Crucible wall recession in a multi-pull run: sign and size of the response

The question

A Czochralski run pulls N = 4 silicon crystals from one silica crucible, which is recharged between pulls. The melt dissolves the wall for 240 h in all. How do the recession speed v_w, the oxygen concentration C_m of the melt and the thickness δ lost over the run respond to each of these changes, made one at a time?

1. The wall is 20 K hotter.
2. The mass transfer coefficient at the wall is doubled.
3. The evaporation coefficient at the free surface is doubled.
4. The melt is shallow, as at the end of a pull, instead of at full depth.
5. Each pull takes 40 h instead of 50 h.

The recession speed

Concentrations count oxygen atoms per volume of melt, and v_w is positive when the wall thins. The wall dissolves as SiO₂ → Si + 2 O. We take the melt touching the wall to be saturated at C_sat and the bulk to be well mixed at C_m. The oxygen flux from the wall is k_c (C_sat − C_m), which defines the mass transfer coefficient k_c.

One formula unit of silica, of molar mass M and density ρ, occupies the volume Ω = M/(N_A ρ), where N_A is the Avogadro constant. It supplies two oxygen atoms, so the receding wall releases 2v_w/Ω atoms per area and time. Equating this to the flux gives

v_w = k_c (C_sat − C_m) M/(2 N_A ρ).   (1)

The oxygen balance

To use (1) we need C_m. The model crucible is a flat-bottomed cylinder of inner radius R, filled to depth h, with a crystal of radius r on its axis. The wetted area is A_w = πR(R + 2h), the free surface is A_s = π(R² − r²), and the melt volume is V = πR²h. The further premises are:

• R keeps its unworn value, A_s is constant, and the silicon released by the wall is left out of V.
• k_c and C_sat are uniform over the wetted wall, and the dry wall does not recede.
• The free surface loses oxygen to the purge gas with flux k_e C_m, where k_e is the evaporation coefficient.
• The segregation coefficient of oxygen is assumed to be 1, so freezing a melt volume Q per unit time removes Q C_m atoms per unit time.

The number of oxygen atoms in the melt then obeys

d(V C_m)/dt = k_c A_w (C_sat − C_m) − k_e A_s C_m − Q C_m.

Since dV/dt = −Q, the crystal term cancels:

V dC_m/dt = k_c A_w (C_sat − C_m) − k_e A_s C_m.   (2)

At fixed depth, C_m relaxes with the time constant τ = V/(k_c A_w + k_e A_s) to

C_m = θ C_sat,   θ = x/(1 + x),   x = k_c A_w/(k_e A_s).   (3)

Our last premise is that C_m has this steady value at every moment. Inserting (3) in (1), with v* = Ω k_c C_sat/2, gives

v_w = v*/(1 + x) = (Ω C_sat/2) / [1/k_c + A_w/(k_e A_s)].   (4)

The bracket is a sum of two resistances. Wall transfer makes up the share 1 − θ of the sum, and evaporation the share θ. In the steady state the oxygen released equals the oxygen evaporated:

2 v_w A_w/Ω = k_e A_s C_m.   (5)

The loss over the run

Each cycle consists of a hold of length t_h at the full depth h₀, a pull of length t_p during which the depth falls uniformly to h₁, and an instantaneous recharge. During the pull x falls linearly in time from x₀ to x₁. Integrating (4) over N cycles gives, for the bottom and for the side wall below h₁,

δ = N v* { t_h/(1 + x₀) + t_p ln[(1 + x₀)/(1 + x₁)]/(x₀ − x₁) }.   (6)

The side wall above h₁ is dry for part of each pull and loses less, so δ is the largest loss in the model crucible.

The reference run

The conditions are R = 0.40 m, r = 0.15 m, h₀ = 0.35 m, h₁ = 0.10 m, t_h = 10 h, t_p = 50 h and a wall temperature T = 1750 K. Atomic masses of 28.085 amu for Si and 15.999 amu for O give M = 60.08 g/mol.

We assume the model parameters ρ = 2.2 g/cm³, C_sat = 2 × 10¹⁸ cm⁻³, k_c = 0.05 mm/s and k_e = 0.2 mm/s. All numerical results below belong to this model.

At full depth x₀ = 0.800, θ = 0.444, C_m = 8.89 × 10¹⁷ cm⁻³ and v_w = 4.54 µm/h, against v* = 8.16 µm/h. There τ = 0.31 h, less than a hundredth of the pull time. With x₁ = 0.436, equation (6) gives δ = 1.19 mm. Below, θ and all factors refer to the reference run at full depth unless another depth is named.

Change 1: a hotter wall

We assume C_sat ∝ exp(−E/(k_B T)), with k_B the Boltzmann constant and an assumed E = 1.5 eV, and keep k_c, k_e and ρ fixed.

Reasoning. C_sat rises with T. Since x does not contain C_sat, the melt stays at the same fraction θ of saturation, and C_m, v_w and δ all rise in proportion to C_sat. The slope d(ln v_w)/dT = E/(k_B T²) is 0.57 % per kelvin, which predicts a rise of about 11 %.

Calculation. For a step ΔT the factor is exp[(E/k_B)(1/T − 1/(T + ΔT))] = 1.12. The loss becomes δ = 1.34 mm.

Change 2: k_c doubled

Reasoning. At fixed C_m, equation (1) would double v_w. The extra oxygen raises C_m, however, and this shrinks the difference C_sat − C_m. The speed should rise by a factor between 1 and 2.

Calculation. The resistance with share 1 − θ is halved, so v_w is multiplied by

1/[(1 − θ)/2 + θ] = 2/(1 + θ) = 1.38.

By (5), C_m rises by the same factor. Doubling v*, x₀ and x₁ in (6) gives δ = 1.72 mm. As k_c grows without bound, the evaporation resistance remains and the factor tends to 1/θ = 2.25.

Change 3: k_e doubled

Reasoning. Equation (1) does not contain k_e, so this change acts through C_m. Faster evaporation lowers C_m, widens the difference C_sat − C_m and speeds up the recession. Since C_m cannot fall below zero, v_w stays below v*, which bounds the factor by 1/(1 − θ) = 1.80.

Calculation. The resistance with share θ is halved, so v_w is multiplied by

1/[(1 − θ) + θ/2] = 2/(2 − θ) = 1.29.

By (5), C_m is multiplied by 1/(2 − θ) = 0.643. Halving x₀ and x₁ in (6) gives δ = 1.48 mm.

Change 4: a shallow melt

Reasoning. A smaller wetted area feeds the same free surface, so C_m falls. By (1), the wall that is still wet recedes faster.

Calculation. Going from h₀ to h₁ multiplies A_w by g = (R + 2h₁)/(R + 2h₀) = 0.545. The evaporation resistance scales with g, so v_w is multiplied by

1/(1 − θ + gθ) = 1.25

and reaches 5.68 µm/h. By (5), C_m is multiplied by g/(1 − θ + gθ) = 0.684. Equation (6) includes this speeding up, so the reference δ exceeds the product of full-depth speed and run time by 9.8 %.

Change 5: shorter pulls

Reasoning. Q has cancelled from (2), so v_w and C_m at a given depth are unchanged. The wall passes through the same depths in less time, and δ falls. The holds keep their length, so δ should fall by less than the 20 % cut in pull time.

Calculation. The pull term makes up the share p = 0.848 of (6) and is proportional to t_p. With the new pull time t_p′, δ is multiplied by 1 − p(1 − t_p′/t_p) = 0.830. It falls by 17 %, to 0.992 mm.

Comparing the responses

Doubling k_c raises v_w more than doubling k_e when 2/(1 + θ) > 2/(2 − θ), that is, when θ < 1/2. The reference run meets this condition at full depth, and hence at every smaller depth, so change 2 costs more wall than change 3.

Changes 2 and 3 both speed up the recession, yet they move C_m in opposite directions. With a segregation coefficient of 1 the oxygen content of the crystal follows C_m, so a fall in crystal oxygen does not by itself imply slower crucible wear.

The two curves for v_w cross at θ = 1/2, just above the reference value θ = 0.444, so doubling k_c has the larger effect in a melt less than half saturated and doubling k_e in a melt more than half saturated. The curves are the factors of changes 2 and 3 against the value of θ before the change, with temperature, depth and the other coefficient held fixed. Only the factor for C_m with k_e doubled lies below 1, and it does so over the whole range 0 < θ < 1.

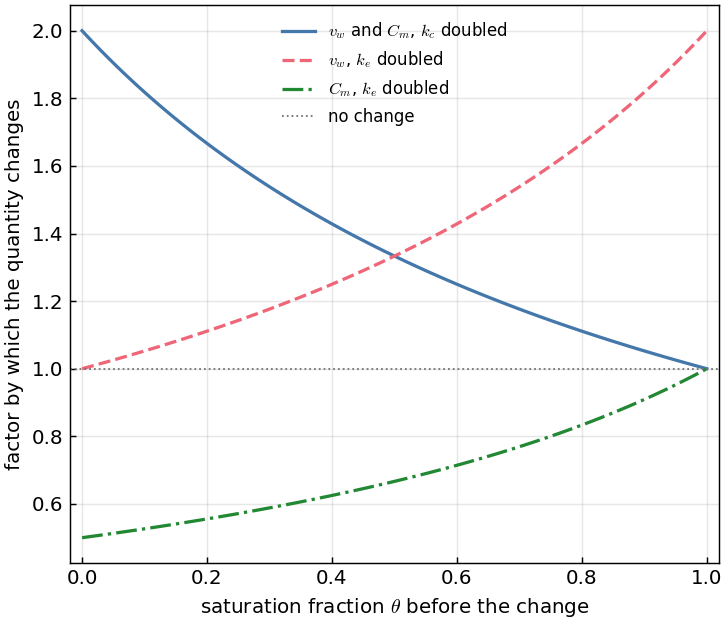

